## Copper consumed in flattening a step with static recess etching

When raised copper is removed at rate $R$ while recessed copper dissolves at a lower rate $S$, the level at which the two surfaces meet lies below the original recess floor. Flattening an initial step $H$ therefore consumes more than $H$ from the raised surface and a nonzero thickness from the recess. Both thicknesses follow from the two rates and the step height.

### Premises and conventions

1. **Geometry.** The surface consists of flat raised regions and flat recessed regions of copper. At time $t=0$ the raised surface stands a height $H>0$ above the recess floor. All statements about height refer to points so far from the step edges that the motion of the sidewalls does not reach them before the surface is level.
2. **Raised copper.** The raised surface descends at the constant rate $R$. This is the total rate there, including any chemical dissolution, so $S$ is not to be added to it.
3. **Recessed copper.** As long as a step remains, the pad does not touch the recess floor. The floor descends by dissolution alone, at the constant static rate $S$.
4. **Ordering of the rates.** $0\le S<R$.
5. **Supply.** Copper is present at both surfaces throughout the flattening.

Heights $z$ are measured upward from the initial recess floor. Removed thicknesses are counted as positive. The ratio of the rates is written

$$
s=\frac{S}{R},\qquad 0\le s<1 .
$$

### Motion of the two surfaces

Let $z_u(t)$ be the height of the raised surface and $z_d(t)$ that of the recess floor. Premises 1 to 3 give

$$
\frac{dz_u}{dt}=-R,\quad z_u(0)=H,\qquad
\frac{dz_d}{dt}=-S,\quad z_d(0)=0 .
$$

Since the rates are constant, integration from $0$ to $t$ yields

$$
z_u(t)=H-Rt,\qquad z_d(t)=-St .
$$

The remaining step is the difference of the two heights:

$$
h(t)=z_u(t)-z_d(t)=H-(R-S)\,t .
$$

The step thus shrinks at the rate $R-S$, not at the rate $R$. Premise 4 makes this difference positive, so $h$ falls steadily and reaches zero at one finite time. Setting $h(t_f)=0$ gives

$$
t_f=\frac{H}{R-S}.
$$

If $S$ were equal to $R$, the same expression for $h$ would give a constant step, and if $S$ exceeded $R$ the step would grow. The condition $S<R$ is therefore necessary for flattening within this model.

### Copper removed from each surface

The thickness $U$ taken from the raised surface is its rate multiplied by the flattening time:

$$
U=Rt_f=\frac{RH}{R-S}.
$$

Dividing numerator and denominator by $R$ gives

$$
\boxed{\,U=\frac{H}{1-S/R}\,}
$$

The thickness $D$ taken from the recess is, in the same way,

$$
\boxed{\,D=St_f=\frac{HS}{R-S}\,}
$$

Subtracting the two results confirms the geometry:

$$
U-D=\frac{RH-SH}{R-S}=H .
$$

The raised surface loses exactly the initial step more than the recess does, as it must if both end at the same height. That common height is $z=-D$, a distance $D$ below the original recess floor.

In terms of the ratio $s$,

$$
U=\frac{H}{1-s},\qquad D=\frac{sH}{1-s}=sU .
$$

For $s\to0$ these tend to $U=H$ and $D=0$, which is flattening with a passive recess. For $s\to1$ both grow without bound, because the surfaces then descend almost together.

The rate ratio $s$ is varied in the figure, which shows the thicknesses $U$ and $D$ in units of the initial step $H$. Both curves rise ever more steeply as $s$ increases, while their vertical separation stays equal to one initial step. At $s=1/2$ the recess already loses a thickness $H$, and the raised surface loses $2H$.

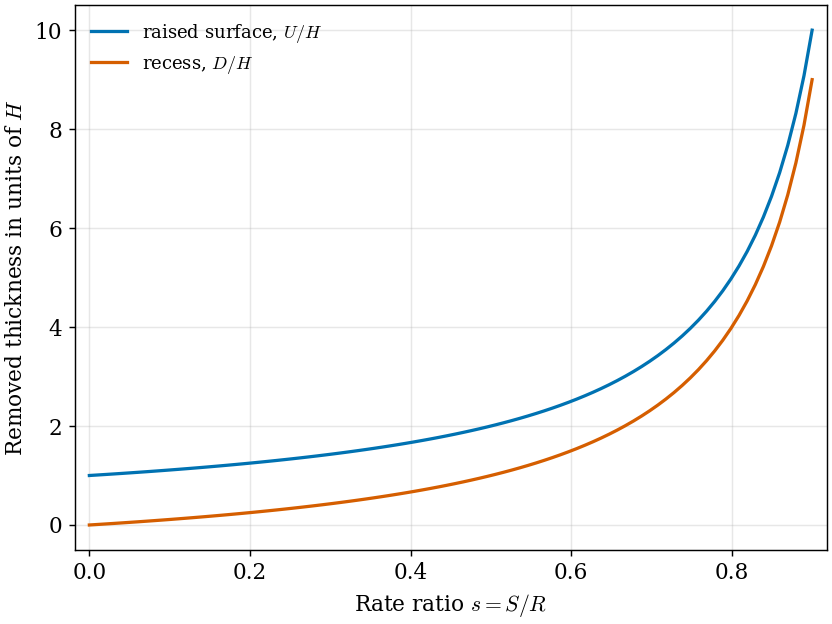

### The same result as a sum of pursuits

A second derivation shows where the denominator $1-s$ comes from. Divide the process into stages. In each stage the raised surface descends to the level that the recess floor had when the stage began.

Let $h_n$ be the step at the start of stage $n$, with $h_0=H$. The raised surface must descend by $h_n$, which takes the time $h_n/R$. During that time the recess floor sinks by $S h_n/R=s h_n$. This new gap is the step at the start of the next stage, so

$$
h_{n+1}=s\,h_n,\qquad h_n=s^nH .
$$

After $N$ stages the raised surface has lost

$$
U_N=H\sum_{n=0}^{N-1}s^n=H\,\frac{1-s^N}{1-s}.
$$

Because $0\le s<1$, the term $s^N$ tends to zero as $N$ increases, and $U_N$ tends to $H/(1-s)$. The recess loses $s$ times as much in every stage, so its total is $sH/(1-s)$. The durations of the stages are $h_n/R$, and their sum is $H/[R(1-s)]=t_f$. Infinitely many stages thus fit into the finite flattening time, and the two derivations agree.

### Rates that vary in time

The constancy of the separate rates can be relaxed. Let both rates depend on time, with $R(t)>0$, and use the thickness $u$ already removed from the raised surface as the independent variable:

$$
du=R(t)\,dt .
$$

The step then obeys

$$
\frac{dh}{du}=\frac{-(R-S)}{R}=-(1-s),\qquad s=\frac{S(t)}{R(t)} .
$$

If $s$ is constant and less than one, integration gives $h=H-(1-s)u$. The step vanishes at $u=H/(1-s)$, whatever the time dependence of $R$, provided that polishing continues until this thickness has been removed. The flattening time depends on the history of the rates, but the copper consumed depends on their ratio.

If the ratio varies between bounds $s_1\le s\le s_2<1$, integration up to the flat state gives

$$
H=\int_0^U(1-s)\,du .
$$

The integrand lies between $1-s_2$ and $1-s_1$, hence

$$
(1-s_2)\,U\le H\le(1-s_1)\,U,
\qquad
\frac{H}{1-s_1}\le U\le\frac{H}{1-s_2}.
$$

The constant-ratio formula, evaluated at the two bounds, therefore encloses the consumption for a varying ratio.

### Mean copper consumption

Let the raised regions occupy an area fraction $\varphi$. Take this fraction as constant during flattening, with the area of the edge zones left out of the model. The mean thickness consumed over the whole surface is

$$
M=\varphi U+(1-\varphi)D .
$$

Substitution of $U=D+H$ gives

$$
M=D+\varphi H .
$$

The two terms have separate meanings. The term $\varphi H$ is the copper that initially stood above the recess floor, averaged over the area. The term $D$ is a uniform layer removed from everywhere below that level. The static rate enters through the second term, and for $S=0$ that term vanishes.

### Copper needed above the field plane

Suppose that the recess lies over a trench and the raised copper over the surrounding field. Let the field plane be the top of the barrier layer in the field, and let the initial recess floor stand a height $B\ge0$ above this plane. The raised copper then has thickness $B+H$ above the plane.

The surfaces become level at a distance $D$ below the initial recess floor. A level copper layer remains above the field plane if

$$
B>D=\frac{HS}{R-S}.
$$

Its thickness at the moment of flattening is $B-D$.

If instead $B<D$, the raised copper reaches the field plane before the surface is level. This happens at

$$
t_c=\frac{B+H}{R}.
$$

Indeed $B<D$ implies $B+H<U$, and division by $R$ gives $t_c<t_f$. Up to $t_c$ the recess has lost $St_c$, so it lies below the field plane by

$$
\delta=St_c-B=s(B+H)-B=sH-(1-s)B .
$$

Since $sH=(1-s)D$, this becomes

$$
\delta=(1-s)(D-B).
$$

The depth $\delta$ is the dishing present when the field copper has just cleared. It is positive for $B<D$ and vanishes at $B=D$. The formula assumes that the trench is deeper than $\delta$, so that copper is still present in it.

### Sensitivity to the static rate

At fixed $H$ and $R$, differentiation of the recess loss gives

$$
\frac{\partial D}{\partial S}
=H\,\frac{(R-S)+S}{(R-S)^2}
=\frac{HR}{(R-S)^2}.
$$

For $S>0$ the relative sensitivity is

$$
\frac{S}{D}\frac{\partial D}{\partial S}=\frac{R}{R-S}=\frac{1}{1-s}.
$$

It exceeds one for every $S>0$, so a small relative increase in the static rate produces a larger relative increase in the recess loss.

The result can also be turned into a limit on the chemistry. If the recess may lose at most a thickness $L>0$, the condition $HS/(R-S)\le L$ is multiplied by the positive quantity $R-S$:

$$
HS\le L(R-S),\qquad S(H+L)\le RL,\qquad
S\le\frac{RL}{H+L}.
$$

The permitted static rate is proportional to the removal rate of the raised copper.

### Numerical illustration

Take an initial step $H=$ 800 nm, a raised removal rate $R=$ 500 nm/min and a static recess rate $S=$ 50 nm/min. The rate ratio is $s=$ 0.100, and the step closes at $R-S=$ 450 nm/min. The flattening time is

$$
t_f=\frac{H}{R-S}=1.78\ \text{min}.
$$

The raised surface loses

$$
U=\frac{H}{1-S/R}=888.9\ \text{nm},
$$

and the recess loses

$$
D=\frac{HS}{R-S}=88.9\ \text{nm}.
$$

The heights relative to the initial recess floor are:

| Time | Raised surface (nm) | Recess floor (nm) | Step (nm) |
|---|---:|---:|---:|
| $0$ | 800 | 0 | 800 |
| $t_f/2$ | 355.6 | -44.4 | 400.0 |
| $t_f$ | -88.9 | -88.9 | 0 |

For an assumed raised area fraction $\varphi=$ 0.5, the mean copper consumption is $M=$ 488.9 nm. A level copper layer remains above the field plane if the initial recess floor stands more than 88.9 nm above it. With an assumed height of $B=$ 50 nm this condition is not met, and the field copper clears while the trench copper is dished by $\delta=$ 35.0 nm.